# Wall mass, resonance and wall permittivity in a stripe-domain superlattice

A PbTiO$_3$/SrTiO$_3$ superlattice can be modelled as PbTiO$_3$ layers filled with stripes of alternating polarisation, separated by SrTiO$_3$ layers. An alternating field pushes the domain walls to and fro. This guide derives the inertia of a wall, the permittivity that moving walls add to their layer, and the resonance of the whole stack. At each pause, cover the lines below and predict the next step.

## 1. Premises and conventions

The axis $z$ runs along the polarisation and along the stacking direction. The axis $x$ is normal to the walls. Within a PbTiO$_3$ layer the polarisation $P(x,t)$ points along $\pm z$ and does not depend on $y$ or $z$.

1. The energy per volume, apart from field terms, is
$$\frac{m_P}{2}\left(\frac{\partial P}{\partial t}\right)^2-\frac A2P^2+\frac B4P^4+\frac g2\left(\frac{\partial P}{\partial x}\right)^2,$$
with $A,B,g,m_P>0$. The first term is kinetic.
2. Neighbouring walls are a distance $w$ apart, and $w$ is large enough compared with the wall width that each wall has the profile of an isolated one.
3. A wall moves slowly enough to keep its static profile.
4. Per unit wall area, a displacement $q$ costs the energy $kq^2/2$ with $k>0$, and a velocity $\dot q$ meets the drag $\eta\dot q$ with $\eta>0$. The stiffness $k$ refers to the joint motion in which all up-domains widen. It is defined at fixed $E$, the laterally averaged field along $z$ inside the layer.
5. The response is linear in the field. Fields vary as $e^{-i\omega t}$, so a positive imaginary part of the permittivity means loss.

## 2. The wall at rest

In a uniform domain, $-AP+BP^3=0$ gives $P=\pm P_s$ with $P_s^2=A/B$. Measured from this state, the static energy density is
$$\frac B4(P^2-P_s^2)^2+\frac g2P'^2 .$$
Its Euler–Lagrange equation is $gP''=BP(P^2-P_s^2)$.

**Pause and predict.** What does multiplication by $P'$ achieve?

Both sides become derivatives. Integration from a domain interior, where $P'=0$ and $P^2=P_s^2$, gives
$$\frac g2P'^2=\frac B4(P^2-P_s^2)^2 .$$
For a wall with $P$ rising from $-P_s$ to $P_s$, the positive root is
$$P'=\sqrt{\frac Bg}\;\frac{P_s^2-P^2}{\sqrt2}.$$
Separating variables and putting the wall centre at $x=0$ yields
$$P=P_s\tanh\frac x\delta,\qquad \delta=\sqrt2\,\sqrt{\frac{g}{BP_s^2}}=\sqrt2\,\sqrt{\frac gA} .$$

The first integral says that the two parts of the energy density are equal. The wall energy per area is therefore
$$\sigma=\int_{-\infty}^{\infty}gP'^2\,dx=\frac{gP_s^2}{\delta}\int_{-\infty}^{\infty}\frac{ds}{\cosh^4s}.$$
With $\tau=\tanh s$ and $d\tau=ds/\cosh^2s$, the last integral is $\int_{-1}^{1}(1-\tau^2)\,d\tau=4/3$. Hence
$$\sigma=\frac{4gP_s^2}{3\delta}.$$

## 3. The wall acquires a mass

Let the wall centre be at $u(t)$. By premise 3, $P=P_s\tanh[(x-u)/\delta]$.

**Pause and predict.** Which integral will fix the kinetic energy?

The chain rule gives $\partial P/\partial t=-\dot u\,\partial P/\partial x$. The kinetic energy per area is then
$$\frac{m_P}{2}\dot u^2\int_{-\infty}^{\infty}P'^2\,dx=\frac12M\dot u^2 .$$
This is the integral already used for $\sigma$, so
$$\boxed{M=\frac{4m_PP_s^2}{3\delta}=\frac{\sigma}{c_0^2},\qquad c_0^2=\frac{g}{m_P}.}$$
The mass belongs to the changing polarisation inside the wall: $\partial P/\partial t$ vanishes deep in the domains.

## 4. The push from a field

The field adds $-EP$ to the energy density. To find the force on a wall, compare the integrated polarisation before and after a shift $u$:
$$\int_{-\infty}^{\infty}P_s\left[\tanh\frac{x-u}{\delta}-\tanh\frac x\delta\right]dx=-2P_su .$$
This follows because the derivative of the left side with respect to $u$ is $-\int P'dx=-2P_s$, and the left side vanishes at $u=0$.

The minus sign appears because this wall has the up-domain on its right. A shift to the right shrinks that domain. Define $q$ for every wall as its displacement in the direction that enlarges the adjoining up-domain. Here $q=-u$; at the next wall $q=+u$. In both cases the integrated polarisation changes by $+2P_sq$, and the field energy per wall area changes by $-2P_sEq$.

**Pause and predict.** Write the equation of motion before reading on.

The force per area is minus the derivative of the energy with respect to $q$. Adding the restoring force and the drag gives
$$M\ddot q+\eta\dot q+kq=2P_sE .$$
For $E$ and $q$ proportional to $e^{-i\omega t}$, each time derivative becomes a factor $-i\omega$:
$$q=\frac{2P_sE}{Z(\omega)},\qquad Z(\omega)=k-M\omega^2-i\eta\omega .$$

## 5. From displacement to permittivity

There is one wall per length $w$, and each changes the integrated polarisation by $2P_sq$. The mean polarisation of the layer thus changes by $2P_sq/w$. Division by $\varepsilon_0E$ gives the wall contribution to the relative permittivity of the layer:
$$\boxed{\Delta\varepsilon(\omega)=\frac{4P_s^2}{\varepsilon_0w\,(k-M\omega^2-i\eta\omega)}=\frac{S}{Z(\omega)},\qquad S=\frac{4P_s^2}{\varepsilon_0w}.}$$
One factor $2P_s$ comes from the force and the other from the polarisation that the wall transfers.

**Pause and predict.** Which sign must the imaginary part have at positive frequency?

Since
$$\operatorname{Im}\Delta\varepsilon=\frac{S\eta\omega}{(k-M\omega^2)^2+\eta^2\omega^2},$$
it is positive, as drag requires under the chosen time convention.

## 6. Two meanings of resonance

First remove the field. A trial motion $q\propto e^{st}$ requires $Ms^2+\eta s+k=0$, so
$$s=\frac{-\eta\pm\sqrt{\eta^2-4kM}}{2M}.$$
The wall rings after a disturbance if $\eta^2<4kM$.

**Pause and predict.** Does the same condition ensure a peak of $|\Delta\varepsilon|$ at nonzero frequency?

It does not. A peak of $|\Delta\varepsilon|$ is a minimum of
$$|Z|^2=(k-M\omega^2)^2+\eta^2\omega^2 .$$
Setting the derivative with respect to $\omega^2$ to zero gives $-2M(k-M\omega^2)+\eta^2=0$, hence
$$\omega_{\rm peak}^2=\frac kM-\frac{\eta^2}{2M^2}.$$
This is positive if $\eta^2<2kM$, a stricter condition than the one for ringing. The second derivative with respect to $\omega^2$ is $2M^2>0$, which confirms the minimum. Without drag, the two frequencies merge at $\omega_0=\sqrt{k/M}$.

## 7. Putting the layer into the superlattice

The formula for $\Delta\varepsilon$ takes the field inside the PbTiO$_3$ layer as given. In a stack, what is given is the mean field over both kinds of layer. Let $r$ be the PbTiO$_3$ thickness divided by the SrTiO$_3$ thickness. Let $\varepsilon_L$ be the PbTiO$_3$ permittivity with walls held still, and $\varepsilon_S$ that of SrTiO$_3$. Both are taken as real, positive and constant over the frequencies used. The layers are treated electrostatically and carry no free charge.

The laterally averaged displacement field is then the same in every layer, and the voltages add. With $\varepsilon_f=\varepsilon_L+S/Z$, the stack permittivity is
$$\varepsilon_{\rm st}=\frac{(1+r)\,\varepsilon_S\,\varepsilon_f}{r\varepsilon_S+\varepsilon_f}.$$

**Pause and predict.** Will the SrTiO$_3$ layers make the walls effectively softer or stiffer?

Subtract the value for still walls, $\varepsilon_f=\varepsilon_L$:
$$\Delta\varepsilon_{\rm st}=\frac{r(1+r)\varepsilon_S^2\,(S/Z)}{(r\varepsilon_S+\varepsilon_L+S/Z)(r\varepsilon_S+\varepsilon_L)} .$$
Write $C=\varepsilon_L+r\varepsilon_S$ and multiply numerator and denominator by $Z$. The result is
$$\Delta\varepsilon_{\rm st}=\frac{r(1+r)\varepsilon_S^2}{C^2}\,\frac{S}{k_{\rm st}-M\omega^2-i\eta\omega},\qquad k_{\rm st}=k+\frac SC .$$
The walls are stiffer. Displaced walls create a mean polarisation, and the resulting depolarising field pushes them back. Mass and drag are unchanged, so the undamped resonance rises from $\sqrt{k/M}$ to $\sqrt{k_{\rm st}/M}$.

## 8. Numerical illustration

The kinetic coefficient $m_P$ and the gradient coefficient $g$ can be obtained from more familiar parameters. For a small uniform deviation $p$ from $P_s$, the energy density in section 1 gives
$$m_P\ddot p+(3BP_s^2-A)\,p=E.$$
The bracket equals twice $A$, because $BP_s^2=A$. The static susceptibility $\chi$ therefore obeys $2\varepsilon_0\chi A=1$, and the angular frequency $\omega_s$ of the uniform mode obeys $m_P\omega_s^2/2=A$. Together with the wall width $\delta$ from section 2, these relations give
$$A=\frac1{2\varepsilon_0\chi},\qquad g=\frac{A\delta^2}{2},\qquad m_P=\frac{1}{\varepsilon_0\chi\omega_s^2},\qquad c_0=\frac{\delta\omega_s}{2}.$$

Consider a model superlattice with these assumed parameters:

| Assumed parameter | Value |
|---|---|
| $P_s$ | 0.7 C/m$^2$ |
| $\delta$ | 0.5 nm |
| $\chi$ | 40 |
| $\omega_s/2\pi$ | 4.5 THz |
| $k$ | 2 × 10¹⁶ N/m$^3$ |
| $\eta$ | 5000 kg m$^{-2}$ s$^{-1}$ |
| Wall spacing in unit cells | 12 |
| Thickness ratio $r$ | 1 |

Three compiled values complete the input. The PbTiO$_3$ lattice constant $a=$ 3.904 Å (Wikipedia) sets the cell width, so $w=$ 4.68 nm, which is 9.4 times $\delta$. The mean high-frequency dielectric constant of PbTiO$_3$, 6.25 (Jiangang He 2017), is added to $\chi$, giving the model value $\varepsilon_L=$ 46.2. For SrTiO$_3$ the static dielectric constant 310 (Jiawang Hong 2013) is used as $\varepsilon_S$ and, by the premise of section 7, held constant up to the drive frequency.

**The wall.** The relations above give $m_P=$ 3.53 × 10⁻¹⁸ J m s$^2$/C$^2$ and $c_0=$ 7070 m/s. The wall energy is $\sigma=$ 0.231 J/m$^2$, and the mass is
$$M=\sigma/c_0^2,$$
which equals 4.61 × 10⁻⁹ kg/m$^2$.

**The resonances.** At fixed field inside the layer, $\omega_0/2\pi=$ 0.331 THz. The depolarising field raises the stiffness to $k_{\rm st}=$ 1.53 × 10¹⁷ N/m$^3$ and the undamped resonance to 0.915 THz. The chosen drag satisfies $\eta^2<2kM$. Since $k_{\rm st}>k$, both responses ring and both have a peak at nonzero frequency.

**Pause and predict.** The drive frequency is 0.5 THz, between the two resonances. What signs will the real parts of the two wall contributions have?

The real part has the sign of stiffness minus $M\omega^2$. It is negative for the layer, driven above its resonance, and positive for the stack, driven below its own:

| Wall contribution at the drive frequency | Real part | Imaginary part |
|---|---|---|
| PbTiO$_3$ layer, $\Delta\varepsilon$ | −1340 | 825 |
| Whole stack, $\Delta\varepsilon_{\rm st}$ | 654 | 96.0 |

With the walls held still the stack permittivity would be 80.5. In this model, wall motion thus adds 654 to its real part at 0.5 THz.

At which drive frequencies do the real parts of the two wall contributions have opposite signs? The plot shows both against the drive frequency, with $k=$ 2 × 10¹⁶ N/m$^3$, $\eta=$ 5000 kg m$^{-2}$ s$^{-1}$, $r=$ 1 and all other parameters of the model superlattice held fixed. The layer's curve crosses zero at 0.331 THz and the stack's at 0.915 THz; only between these undamped resonances is the layer's contribution negative while the stack's is positive.

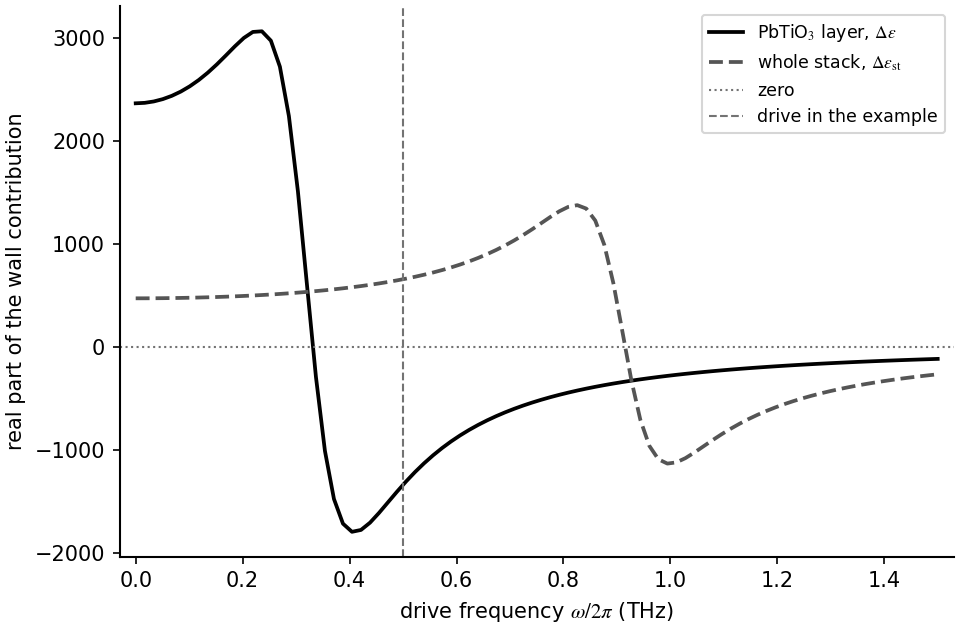

